Dear colleague,

A trimethylaluminium (TMA) exposure converts the top of a ZnO film into alumina, and the thickness of the alumina as a function of pressure and time holds two rate parameters. Below I set the task of extracting them from five readings, solve it, and derive how errors in the readings pass into the answer.

## The task

Flat ZnO films at 265 °C receive TMA at constant pressure $P$ for a time $t$, each film once and each starting without a converted layer. The thickness $x$ of the converted layer is then read. The values are made up for this exercise and rounded as data are.

| Film | $P$ (Pa) | $t$ (s) | $E=Pt$ (Pa s) | $x$ (nm) |
|---|---|---|---|---|
| 1 | 20 | 5 | 100 | 0.59 |
| 2 | 20 | 20 | 400 | 1.45 |
| 3 | 20 | 80 | 1600 | 3.48 |
| 4 | 80 | 20 | 1600 | 3.42 |
| 5 | 80 | 80 | 6400 | 7.41 |

Each thickness carries an independent error of zero mean and standard deviation $\sigma$ = 0.05 nm. Pressures and times are first taken as free of error. Which constants of permeation and reaction follow, and how well are they determined?

## The law behind the readings

I take the conversion to be

$$3\,\mathrm{ZnO}+2\,\mathrm{Al(CH_3)_3}\rightarrow \mathrm{Al_2O_3}+3\,\mathrm{Zn(CH_3)_2},$$

with these premises:

- TMA dissolves at the outer surface to the concentration $SP$, where $S$ is a solubility constant.
- It diffuses through the layer with constant diffusivity $D$.
- It reacts irreversibly at the buried interface at the rate $kC_i$ per area, where $C_i$ is its concentration there and $k$ has the unit of a velocity.
- The product leaves without hindering either step.
- Storage of dissolved TMA in the layer is left out of the balance, so the flux $J$ is the same at every depth.

Equating the diffusive flux to the reaction rate gives

$$J=\frac{D(SP-C_i)}{x}=kC_i \quad\Rightarrow\quad C_i=\frac{SP}{1+kx/D},\qquad J=\frac{DSP}{x+D/k}.$$

Let $N$ be the number of TMA molecules consumed per volume of converted layer formed. Then $dx/dt=J/N$. Separating variables and integrating from $x=0$ at $t=0$,

$$x^2+Ax=bE,\qquad A=\frac{2D}{k},\qquad b=\frac{2DS}{N},\qquad E=Pt.$$

In the form $x^2+Ax=Bt$ this means $B=bP$. The positive root is

$$x(E)=-\frac A2+\sqrt{\frac{A^2}{4}+bE}.$$

For $E\to0$ it tends to $(b/A)E$, and for $E\to\infty$ its leading term is $\sqrt{bE}$. These two asymptotes cross at $E^*=A^2/b$. The depth of ZnO consumed is proportional to $x$ and crosses over at the same exposure.

The readings cannot yield $D$, $k$ and $S$ separately. Replacing $D$, $k$, $S$ by $\lambda D$, $\lambda k$, $S/\lambda$ leaves $A$ and $b$ unchanged, hence also every thickness. What can be inferred is the permeability $\Pi=DS$ and the reaction coefficient $\kappa=kS$:

$$\Pi=\frac{bN}{2},\qquad \kappa=\frac{bN}{A},\qquad J=\frac{P}{1/\kappa+x/\Pi}.$$

The last form shows two resistances in series, one fixed and one growing with the layer.

## Solving for the two parameters

I minimise the sum of squared differences between readings and law. In terms of $E^*$ the law reads

$$x_i=A f_i,\qquad f_i=\frac12\left(\sqrt{1+\frac{4E_i}{E^*}}-1\right),$$

which is linear in $A$. For a fixed $E^*$ the best $A$ is therefore

$$A=\frac{\sum_i x_if_i}{\sum_i f_i^2},$$

and the remaining sum of squares depends on $E^*$ alone:

$$Q(E^*)=\sum_i x_i^2-\frac{\left(\sum_i x_if_i\right)^2}{\sum_i f_i^2}.$$

Its minimum lies at $E^*$ = 145 Pa s. Then

- $A$ = 1.20 nm,
- $b=A^2/E^*$ = 0.00998 nm²/(Pa s).

The crossover lies between the first two exposures. The fitted thicknesses for films 1 to 5 are 0.56, 1.49, 3.44, 3.44 and 7.41 nm. The sum of squared residuals divided by $\sigma^2$ is 1.6. Five readings less two parameters leave three degrees of freedom, for which the expected value is 3 in the linearised fit. The sum lies below that.

Minimising the sum of squares selects the curve $x(E)$ plotted here with the five readings and its two asymptotes, all for the fitted $A$ = 1.20 nm and $b$ = 0.00998 nm²/(Pa s). The curve stays below both asymptotes, approaching the linear one at low exposure and the square-root one at high exposure. Only the reading of film 1 lies to the left of their crossing at $E^*$.

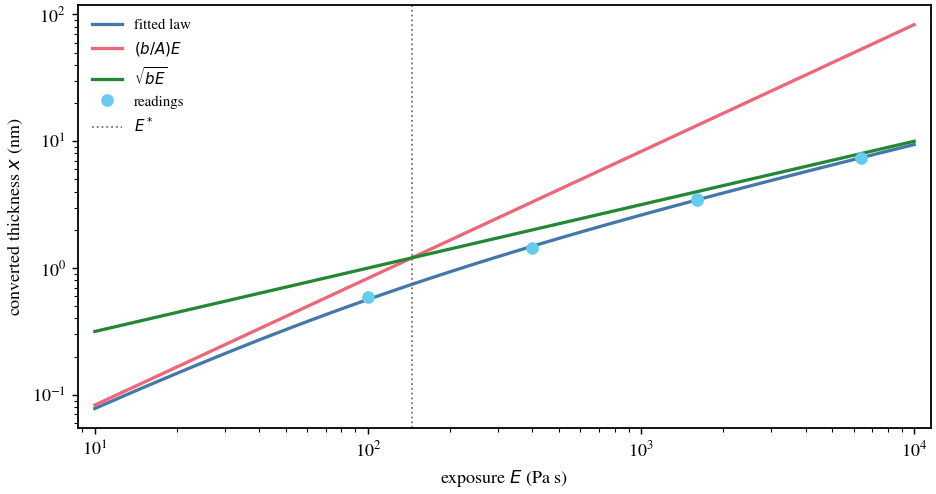

Films 3 and 4 test the pressure dependence directly, since they share one exposure at different pressures. Suppose that $B\propto P^n$ with $A$ independent of pressure. To first order in $n-1$,

$$x_4-x_3=(n-1)\,\ln\frac{P_4}{P_3}\;\frac{bE_3}{2x+A},$$

where $x$ is the fitted thickness at $E_3$. This gives $n$ = 0.978 ± 0.026, where the error is $\sqrt2\,\sigma$ divided by the factor multiplying $n-1$. The value $n=1$ lies within one standard error.

## How reading errors carry through

Differentiating $x^2+Ax=bE$ at fixed $E$ gives the sensitivities

$$\frac{\partial x_i}{\partial A}=-u_i,\quad u_i=\frac{x_i}{2x_i+A};\qquad \frac{\partial x_i}{\partial b}=v_i,\quad v_i=\frac{E_i}{2x_i+A}.$$

Expand the least-squares conditions about the true parameters. To first order in the reading errors $\delta x_i$, the parameter errors satisfy

$$\begin{pmatrix}S_{uu}&-S_{uv}\\-S_{uv}&S_{vv}\end{pmatrix}\begin{pmatrix}\delta A\\ \delta b\end{pmatrix}=\begin{pmatrix}-\sum_i u_i\,\delta x_i\\ \sum_i v_i\,\delta x_i\end{pmatrix},$$

with $S_{uu}=\sum_i u_i^2$, $S_{uv}=\sum_i u_iv_i$ and $S_{vv}=\sum_i v_i^2$. Put $\Delta=S_{uu}S_{vv}-S_{uv}^2$. Inverting the matrix,

$$\delta A=\frac{-S_{vv}\sum_i u_i\delta x_i+S_{uv}\sum_i v_i\delta x_i}{\Delta},\qquad
\delta b=\frac{-S_{uv}\sum_i u_i\delta x_i+S_{uu}\sum_i v_i\delta x_i}{\Delta}.$$

For independent errors of equal variance this yields

$$\sigma_A^2=\sigma^2\frac{S_{vv}}{\Delta},\qquad \sigma_b^2=\sigma^2\frac{S_{uu}}{\Delta},\qquad \mathrm{cov}(A,b)=\sigma^2\frac{S_{uv}}{\Delta}.$$

Evaluated at the fit, $\sigma_A$ = 0.14 nm and $\sigma_b$ = 2.5 × 10⁻⁴ nm²/(Pa s), with correlation coefficient 0.91. The correlation is positive because a larger $A$ thins the predicted layer and a larger $b$ thickens it, so the two changes can offset each other.

The determinant shows which exposures separate the parameters. By Lagrange's identity,

$$\Delta=\sum_{i<j}(u_iv_j-u_jv_i)^2=\sum_{i<j}\left[\frac{x_iE_j-x_jE_i}{(2x_i+A)(2x_j+A)}\right]^2.$$

If all readings lay on the initial straight line, $x_i/E_i$ would be the same for each and $\Delta$ would vanish: such data fix $b/A$ and nothing more. Films 1 and 2 alone, evaluated at the same fitted parameters, would give $\sigma_A$ = 0.66 nm, which is 4.7 times the value from all five films.

Shared errors behave differently from independent ones:

- **Thickness zero.** Setting all $\delta x_i$ equal to one small offset changes $A$ by −3.3 times that offset. Repeating the readings with the same faulty zero does not average this away.
- **Pressure scale.** If every true pressure is $(1+\varepsilon)$ times the recorded one, the true $b$ is the fitted one divided by $1+\varepsilon$, while $A$ is unchanged.

## From the fit to permeation and reaction

The conversion factor $N$ requires the density of ZnO formula units. The wurtzite cell has the volume $\frac{\sqrt3}{2}a^2c$ and holds two of them. I use the room-temperature lattice constants $a$ = 3.25 Å and $c$ = 5.207 Å (compiled values, arXiv:1206.3780) and leave thermal expansion out. Let $q$ be the thickness of layer formed per thickness of ZnO consumed, for which I assume $q$ = 0.8. With two TMA molecules per three ZnO units,

$$N=\frac{2}{3q}\,\frac{4}{\sqrt3\,a^2c},$$

or 35.0 nm⁻³. The inferred coefficients are then

- $\Pi$ = 1.75 × 10⁸ m⁻¹ s⁻¹ Pa⁻¹, with a relative standard error of 2.5 %,
- $\kappa$ = 2.91 × 10¹⁷ m⁻² s⁻¹ Pa⁻¹, with a relative standard error of 9.5 %.

The errors follow from $\Pi\propto b$ and $\kappa\propto b/A$ at fixed $N$:

$$\left(\frac{\sigma_\Pi}{\Pi}\right)^2=\frac{\sigma_b^2}{b^2},\qquad
\left(\frac{\sigma_\kappa}{\kappa}\right)^2=\frac{\sigma_A^2}{A^2}+\frac{\sigma_b^2}{b^2}-\frac{2\,\mathrm{cov}(A,b)}{Ab}.$$

The covariance term lowers the error of $\kappa$. For the crossover exposure $E^*=A^2/b$ the same reasoning gives

$$\left(\frac{\sigma_{E^*}}{E^*}\right)^2=\frac{4\sigma_A^2}{A^2}+\frac{\sigma_b^2}{b^2}-\frac{4\,\mathrm{cov}(A,b)}{Ab},$$

hence a standard error of 31 Pa s.

The coefficient $\kappa$ can also be stated as a probability. Treat TMA as an ideal gas of monomers of mass $m$ = 72.1 amu at the film temperature $T$ = (265 + 273.15) K. The number striking unit area per time is $P/\sqrt{2\pi mk_BT}$. Dividing $J$ by it gives the fraction of impinging molecules that is consumed:

$$\gamma(x)=\frac{\gamma_0}{1+2x/A},\qquad \gamma_0=\kappa\sqrt{2\pi mk_BT}.$$

Here $\gamma_0$ = 2.2 × 10⁻⁵, with the same relative error as $\kappa$. At the fitted thickness of film 5 the fraction has fallen by a factor of 13.

The assumed $q$ enters $\Pi$, $\kappa$ and $\gamma_0$ as $1/q$, so these three belong to the model with that value. The fitted $A$, $b$ and $E^*$ do not depend on $q$.